Dear colleague,

For a feed sufficiently rich in hydrogen, the equilibrium yield of your SiCl₄ reactor has a ceiling that no reduction of pressure lifts. The reason is that pumping removes silane and the chlorosilanes from the equilibrium gas but leaves SiCl₂ in it. I derive below the pressure scaling of each species, the floor that SiCl₂ sets to the silicon content of the gas, and the condition on the feed under which this floor is a lower bound at every pressure.

### Premises and conventions

The results hold under four premises.

1. The solid is pure silicon, so we work on the germanium-free side of the Si–Ge–H–Cl system. It is present in excess, takes up neither hydrogen nor chlorine, and has a chemical potential that is taken to be independent of pressure.
2. The gas is an ideal mixture of eight species: H₂, HCl, SiCl₂ and the five four-coordinate molecules $\mathrm{SiH}_{4-n}\mathrm{Cl}_n$ with $n=0,\dots,4$.
3. The gas leaves the reactor in equilibrium with the solid, at temperature $T$ and total pressure $P$. The temperature is the same in all the states compared.
4. The feed is SiCl₄ at mole fraction $f$ in H₂, with $0<f<1$.

I write $h$ for the equilibrium mole fraction of H₂, $y$ for that of HCl, $x_d$ for that of SiCl₂ and $x_n$ for that of $\mathrm{SiH}_{4-n}\mathrm{Cl}_n$. Sums over $n$ cover all five four-coordinate molecules. The standard pressure is $P^\circ=1$ atm, and $p=P/P^\circ$.

Amounts are counted per mole of feed. By the first premise, all hydrogen and chlorine atoms stay in the gas, so their amounts and their ratio are fixed by the feed:

$$N_{\rm Cl}=4f,\qquad N_{\rm H}=2(1-f),\qquad r\equiv\frac{N_{\rm Cl}}{N_{\rm H}}=\frac{2f}{1-f}. \tag{1}$$

By dissolved silicon I mean the amount $N_{\rm Si}$ of silicon that the equilibrium gas carries in all its compounds. I measure it by the Si/Cl ratio $\sigma=N_{\rm Si}/N_{\rm Cl}$. The yield $\eta$ is the fraction of the silicon fed that ends in the solid. You feed an amount $f$ and lose $N_{\rm Si}$ with the exhaust, so

$$\eta=1-\frac{N_{\rm Si}}{f}=1-4\sigma . \tag{2}$$

A negative yield means that the solid is etched. A lower bound on $\sigma$ is an upper bound on $\eta$.

### How each species scales with pressure

Eight gases and one solid, built from three elements, allow six independent reactions. I choose those that form each silicon compound from the solid, HCl and H₂:

$$\mathrm{Si(s)}+n\,\mathrm{HCl}\rightleftharpoons \mathrm{SiH}_{4-n}\mathrm{Cl}_n+(n-2)\,\mathrm{H_2},$$

$$\mathrm{Si(s)}+2\,\mathrm{HCl}\rightleftharpoons \mathrm{SiCl_2}+\mathrm{H_2}.$$

In the first reaction the right side holds $(4-n)+2(n-2)=n$ hydrogen atoms, as the left side does. For $n<2$ the coefficient of H₂ is negative, which means that H₂ is consumed. The number of gas molecules changes by $1+(n-2)-n=-1$, whatever the value of $n$. In the second reaction it changes by $1+1-2=0$.

An ideal gas of mole fraction $x_i$ has the chemical potential $\mu_i=\mu_i^\circ(T)+RT\ln(x_ip)$. At equilibrium the chemical potentials, weighted with the stoichiometric coefficients, sum to zero for each reaction. Collecting the standard terms and the potential of the solid into $\Delta G^\circ$, and writing $K=\exp(-\Delta G^\circ/RT)$, gives the law of mass action:

$$K_n=\frac{(x_np)\,(hp)^{n-2}}{(yp)^n},\qquad K_d=\frac{(x_dp)\,(hp)}{(yp)^2}. \tag{3}$$

By the first two premises these constants do not depend on pressure. One factor $1/p$ survives in $K_n$ and none in $K_d$. Solving for the mole fractions,

$$x_n=K_n\,p\,y^n h^{2-n},\qquad x_d=K_d\,\frac{y^2}{h}. \tag{4}$$

This is the scaling law. **At fixed $T$, $y$ and $h$, the mole fractions of all five $\mathrm{SiH}_{4-n}\mathrm{Cl}_n$ are proportional to $P$, while that of SiCl₂ does not change.**

The exponents follow from counting atoms. H₂ and HCl each hold two atoms, so a molecule with one silicon atom and $m$ atoms of hydrogen or chlorine is made at the net cost of $m/2$ gas molecules. The number of gas molecules changes by $1-m/2$, and the mole fraction varies as $P^{m/2-1}$. The second premise admits $m=4$ and $m=2$, and the limit $P\to0$ below is the limit of this set of species.

### Dissolved silicon at a fixed ratio of HCl to H₂

The mole fractions must add up to one:

$$h+y+x_d+\sum_n x_n=1. \tag{5}$$

To hold both $y$ and $h$ fixed while $P$ changes, you would therefore have to add an inert diluent that takes up the difference. A diluent enters none of the reactions and leaves (4) unchanged. To treat the undiluted gas as well, I use the variables

$$u=\frac{y}{h},\qquad q=ph,$$

where $q$ is the hydrogen partial pressure in units of $P^\circ$. Dividing (4) by $h$ shows that each mole of H₂ is accompanied by $u$ moles of HCl, $K_du^2$ moles of SiCl₂ and $qK_nu^n$ moles of $\mathrm{SiH}_{4-n}\mathrm{Cl}_n$. With the abbreviations

$$A=\sum_n K_nu^n,\qquad B=\sum_n nK_nu^n,$$

the gas holds, per mole of H₂, $K_du^2+qA$ moles of silicon atoms and $u+2K_du^2+qB$ moles of chlorine atoms. Their ratio is

$$\sigma=\frac{K_du^2+qA}{u+2K_du^2+qB}. \tag{6}$$

For the undiluted gas, multiplying (5) by $q/h=p$ gives

$$p=q\,(1+u+K_du^2+qA). \tag{7}$$

At fixed $u$ the right side rises steadily from zero as $q$ does. Lowering $P$ thus lowers $q$ towards zero, both in the undiluted gas at fixed $u$ and in the diluted gas at fixed $y$ and $h$. In this limit the four-coordinate species drop out of (6), and

$$\sigma\to\frac{K_du}{1+2K_du}=\frac{K_d\,y}{h+2K_d\,y}. \tag{8}$$

To see from which side the limit is approached, differentiate (6). The quotient rule gives the numerator $A(u+2K_du^2)-BK_du^2$, since the terms in $q$ cancel. Written out term by term,

$$\left(\frac{\partial\sigma}{\partial q}\right)_u=\frac{u\sum_n K_nu^n\,[1+(2-n)K_du]}{(u+2K_du^2+qB)^2}. \tag{9}$$

The smallest bracket is that of $n=4$, namely $1-2K_du$. For $K_du\le 1/2$ no bracket is negative and four are positive, so $\sigma$ falls steadily to the value (8) as the pressure is lowered. The same inequality says that the limit (8) does not exceed 1/4, the Si/Cl ratio of SiCl₄, which is the lowest ratio among the four-coordinate species.

### The low-pressure limit for a fixed feed

In your reactor the fixed quantity is $r$, and $u$ adjusts itself. The chlorine that the chlorosilanes give up on pumping passes into HCl and SiCl₂, so (9) does not settle what happens to the yield. For that we need the atom balances.

Let $M$, $Y$, $D$ and $Z_n$ be the amounts of H₂, HCl, SiCl₂ and $\mathrm{SiH}_{4-n}\mathrm{Cl}_n$, and let $Z=\sum_nZ_n$. The dissolved silicon is $N_{\rm Si}=D+Z$. The chlorine and hydrogen balances and the SiCl₂ equilibrium read

$$Y+2D+\sum_n nZ_n=N_{\rm Cl},\qquad 2M+Y+\sum_n(4-n)Z_n=N_{\rm H},\qquad DM=K_dY^2. \tag{10}$$

The last equation is $x_dh=K_dy^2$ multiplied by the square of the total amount of gas. It contains neither the pressure nor that total amount.

I first show that $Z$ vanishes with $P$ even though $y$ and $h$ now vary. The powers of $h$ in the denominators of (4) can be removed with $y^2/h=x_d/K_d$, which gives $x_3=K_3\,p\,y\,x_d/K_d$ and $x_4=K_4\,p\,x_d^2/K_d^2$. No mole fraction exceeds one, so

$$\sum_n x_n\le p\left(K_0+K_1+K_2+\frac{K_3}{K_d}+\frac{K_4}{K_d^2}\right).$$

Each molecule holds at least two atoms of hydrogen or chlorine, so the total amount of gas is at most $(N_{\rm H}+N_{\rm Cl})/2$. Hence $Z$ is bounded by a constant times $p$.

The limiting amounts, which I mark with a star, therefore satisfy (10) with all $Z_n=0$. None of them is zero. Indeed, $Y_*=0$ would make both $D_*$ and $M_*$ positive by the balances, contrary to $D_*M_*=K_dY_*^2$, and with $Y_*>0$ that equation makes both positive. We may thus put $Y_*=u_*M_*$ and $D_*=K_du_*^2M_*$. Dividing the chlorine balance by the hydrogen balance gives

$$r=\frac{u_*+2K_du_*^2}{2+u_*},\qquad\text{or}\qquad 2K_du_*^2+(1-r)u_*-2r=0. \tag{11}$$

The product of the two roots is $-r/K_d$, so one of them is positive:

$$u_*=\frac{4r}{1-r+\sqrt{(1-r)^2+16K_dr}}. \tag{12}$$

The sum rule (5) then gives $h_*=1/(1+u_*+K_du_*^2)$ and $y_*=u_*h_*$. The limiting Si/Cl ratio is $D_*/(Y_*+2D_*)$, and with (2) we have

$$\sigma_*=\frac{K_du_*}{1+2K_du_*}=\frac{K_d\,y_*}{h_*+2K_d\,y_*},\qquad \eta_*=\frac{1-2K_du_*}{1+2K_du_*}. \tag{13}$$

This has the form of (8), with the HCl fraction that the given feed reaches in the limit. It is determined by $K_d$ and $f$, and none of the five constants $K_n$ enters.

In excess hydrogen the formula simplifies. As $f\to0$, equation (12) gives $u_*\to0$ and hence $h_*\to1$, so that

$$\sigma_*\simeq\frac{K_d\,y_*}{1+2K_d\,y_*}. \tag{14}$$

The ratio of (14) to (13) is $(h_*+2K_dy_*)/(1+2K_dy_*)$. The short form is therefore too low by the fraction $(1-h_*)/(1+2K_dy_*)$, which is less than the mole fraction of everything in the gas other than H₂.

### Proof that the limit is a floor

I claim that $\sigma>\sigma_*$ at every pressure $P>0$, whatever the positive constants $K_n$, provided that

$$K_d\,u_*(4+u_*)\le1. \tag{15}$$

Take the equilibrium state at some $P>0$, in which all eight species are present. Let $\delta=D_*-D$ be the amount by which its SiCl₂ falls short of the limiting amount. Subtract the limiting chlorine balance from the one in (10) to obtain $Y-Y_*$. Then do the same with the hydrogen balance and insert that result to obtain $M-M_*$:

$$Y-Y_*=2\delta-\sum_n nZ_n,\qquad M-M_*=-\delta+\sum_n(n-2)Z_n. \tag{16}$$

Suppose, contrary to the claim, that $D+Z\le D_*$. Then $\delta\ge Z>0$. Since $n\le4$, the first sum in (16) is at most $4Z$ and so at most $4\delta$, and the second is at most $2Z$ and so at most $2\delta$. It follows that

$$Y\ge Y_*-2\delta,\qquad M\le M_*+\delta .$$

Condition (15) implies $K_du_*<1/4$, so that $\delta<D_*=K_du_*Y_*<Y_*/4$. The lower bound on $Y$ is therefore positive and may be squared. Using $D=D_*-\delta>0$, we find

$$DM-K_dY^2\le(D_*-\delta)(M_*+\delta)-K_d(Y_*-2\delta)^2 .$$

On the right, the terms free of $\delta$ cancel because $D_*M_*=K_dY_*^2$. The terms linear in $\delta$ are $\delta\,(D_*-M_*+4K_dY_*)$, and the quadratic ones are $-(1+4K_d)\delta^2$. Expressing $D_*$ and $Y_*$ through $u_*$,

$$DM-K_dY^2\le-\delta M_*\left[1-K_du_*(4+u_*)\right]-(1+4K_d)\,\delta^2 . \tag{17}$$

Under (15) the right side is negative, whereas (10) requires the left side to be zero. The supposition is false, and $D+Z>D_*$. Dividing by $N_{\rm Cl}$, which is the same in both states, gives the result:

$$\sigma>\sigma_*,\qquad \eta<\eta_*\qquad\text{for every }P>0, \tag{18}$$

with both bounds approached as $P\to0$. **Lowering the pressure can raise the yield no further than the value at which Si/Cl reaches $\sigma_*$, which in excess hydrogen is $K_dy_*/(1+2K_dy_*)$.**

Condition (15) can be turned into a limit on your feed. Its left side increases with $u_*$ and equals one at $u_c=\sqrt{4+1/K_d}-2$. By (11), $r$ also increases with $u_*$, since

$$\frac{dr}{du_*}=\frac{2\,(1+4K_du_*+K_du_*^2)}{(2+u_*)^2}>0,$$

and by (1), $f=r/(2+r)$ increases with $r$. Hence (15) is equivalent to

$$f\le f_c=\frac{r_c}{2+r_c},\qquad r_c=\frac{u_c+2K_du_c^2}{2+u_c}. \tag{19}$$

This is what I mean by a feed sufficiently rich in hydrogen.

### How the floor is approached

At low pressure the $Z_n$ are of first order in $p$, and we may linearise $DM=K_dY^2$ about the limiting state:

$$-M_*\delta+D_*(M-M_*)=2K_dY_*(Y-Y_*).$$

Insert (16), divide by $M_*$ and collect the terms in $\delta$:

$$(1+4K_du_*+K_du_*^2)\,\delta=\sum_n\left[2nK_du_*+(n-2)K_du_*^2\right]Z_n .$$

The dissolved silicon exceeds its limiting amount by $Z-\delta$. To first order this excess is

$$N_{\rm Si}-D_*=\sum_n g_nZ_n,\qquad g_n=\frac{1+(4-2n)K_du_*+(3-n)K_du_*^2}{1+4K_du_*+K_du_*^2}. \tag{20}$$

The weight $g_n$ is the net number of silicon atoms that the gas gains when one molecule of $\mathrm{SiH}_{4-n}\mathrm{Cl}_n$ forms and the SiCl₂ equilibrium readjusts. To the same order, $Z_n=M_*\,p\,h_*K_nu_*^n$. Dividing (20) by $D_*=K_du_*^2M_*$ gives

$$\sigma=\sigma_*\left[1+\lambda p+O(p^2)\right],\qquad \lambda=\frac{h_*}{K_d}\sum_n g_nK_nu_*^{\,n-2}. \tag{21}$$

By (2), the yield still to be gained by pumping is $4\sigma_*\lambda p$ to first order.

The weights decrease with $n$, and the numerator of the smallest, $g_4$, is $1-K_du_*(4+u_*)$. Under (15), then, $\lambda$ is positive and the floor is approached linearly from above. If (15) is violated, $g_4$ is negative: forming a molecule of SiCl₄ withdraws so much chlorine that more than one molecule of SiCl₂ returns its silicon to the solid. A sufficiently large $K_4$ then makes $\lambda$ negative, and $\sigma$ lies below $\sigma_*$ at low pressure. Condition (15) thus cannot be weakened without knowledge of the $K_n$.

For a finite pressure the full equilibrium reduces to one equation. Per mole of H₂ the gas holds $2+u+q\sum_n(4-n)K_nu^n$ moles of hydrogen atoms. Setting the chlorine content equal to $r$ times this number gives an equation linear in $q$, with the solution

$$q=\frac{r(2+u)-u-2K_du^2}{(1+r)B-4rA}. \tag{22}$$

Insert this into (7) and solve for the $u$ that gives the chosen $p$ with $q>0$. Then $h=q/p$ and $y=uh$, and the other mole fractions, the Si/Cl ratio and the yield follow from (4), (6) and (2).

### Numerical illustration

Take SiCl₄ epitaxy at 1200 °C and 100 Torr, with a feed fraction $f$ = 0.02. The temperature enters through the equilibrium constants, for which I assume round model values: $K_d$ = 3, $K_4$ = 100, $K_3$ = 10, $K_2$ = 0.1, $K_1$ = 5 × 10⁻⁴ and $K_0$ = 1 × 10⁻⁶. All the figures that follow belong to this model.

The feed has $r$ = 0.0408. Equation (12) gives $u_*$ = 0.0615, and so $h_*$ = 0.932 and $y_*$ = 0.0573. The left side of (15) is 0.749, which is below one; equivalently, the feed lies below $f_c$ = 0.0284. The bound (18) therefore applies, with the floor $\sigma_*$ = 0.1347 and the ceiling $\eta_*$ = 46.1 %. The short form (14) gives 0.128, which is 5.1 % below the floor.

Solving (7) and (22) at your pressure, and at one higher and one lower pressure for comparison, gives:

| $P$ (Torr) | $y$ | $x_d$ | $\sum_n x_n$ | $\sigma$ | $\eta$ (%) |
|---|---|---|---|---|---|
| 760 | 0.0524 | 0.00880 | 0.00270 | 0.1462 | 41.5 |
| 100 | 0.0565 | 0.0103 | 4.54 × 10⁻⁴ | 0.1365 | 45.4 |
| 10 | 0.0572 | 0.0105 | 4.73 × 10⁻⁵ | 0.1349 | 46.0 |
| limit $P\to0$ | 0.0573 | 0.0106 | 0 | 0.1347 | 46.1 |

From 100 to 10 Torr the total fraction of four-coordinate species falls by a factor of 9.58, while that of SiCl₂ rises by 2.7 %. Both depart from the scaling at fixed $y$ and $h$ because the chlorine set free raises $u$.

At 100 Torr, SiCl₂ already carries 95.8 % of the dissolved silicon. Equation (21) gives $\lambda$ = 0.106 and puts the Si/Cl ratio 1.39 % above its floor; the full solution puts it 1.35 % above. In this model, going from 760 to 100 Torr gains you 3.9 percentage points of yield, and all further pumping can add no more than 0.73 of a percentage point.

The bound (18) and the linear approach (21) can both be seen in the plot of the yield against pressure, drawn for $f$ = 0.02 and the model constants at 1200 °C. As the pressure falls, the full solution rises and levels off just below the ceiling $\eta_*$ = 46.1 %. The first-order form $\eta_*-4\sigma_*\lambda p$ follows it closely up to your 100 Torr and underestimates the yield towards atmospheric pressure.

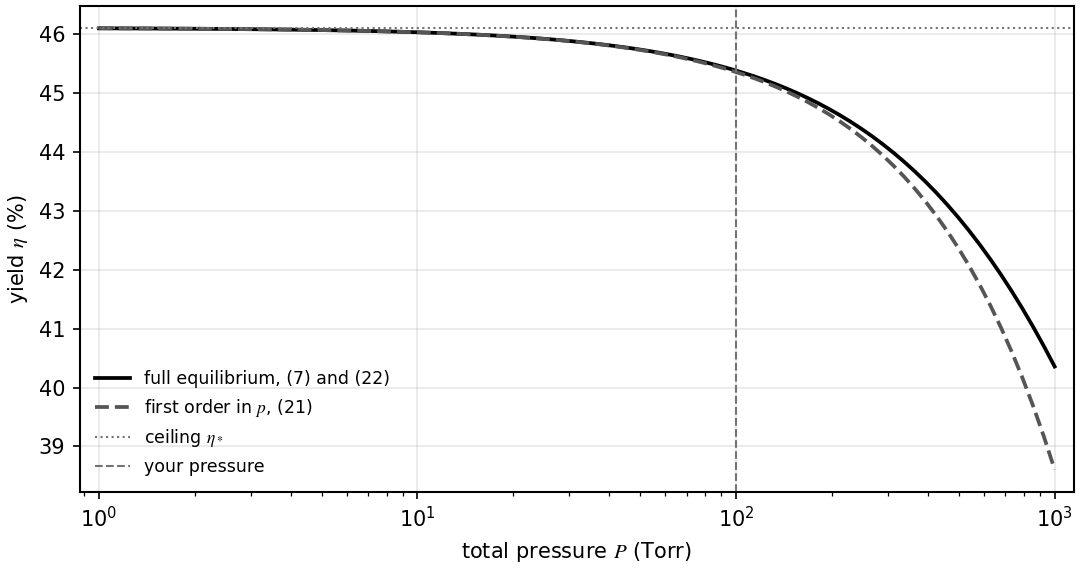

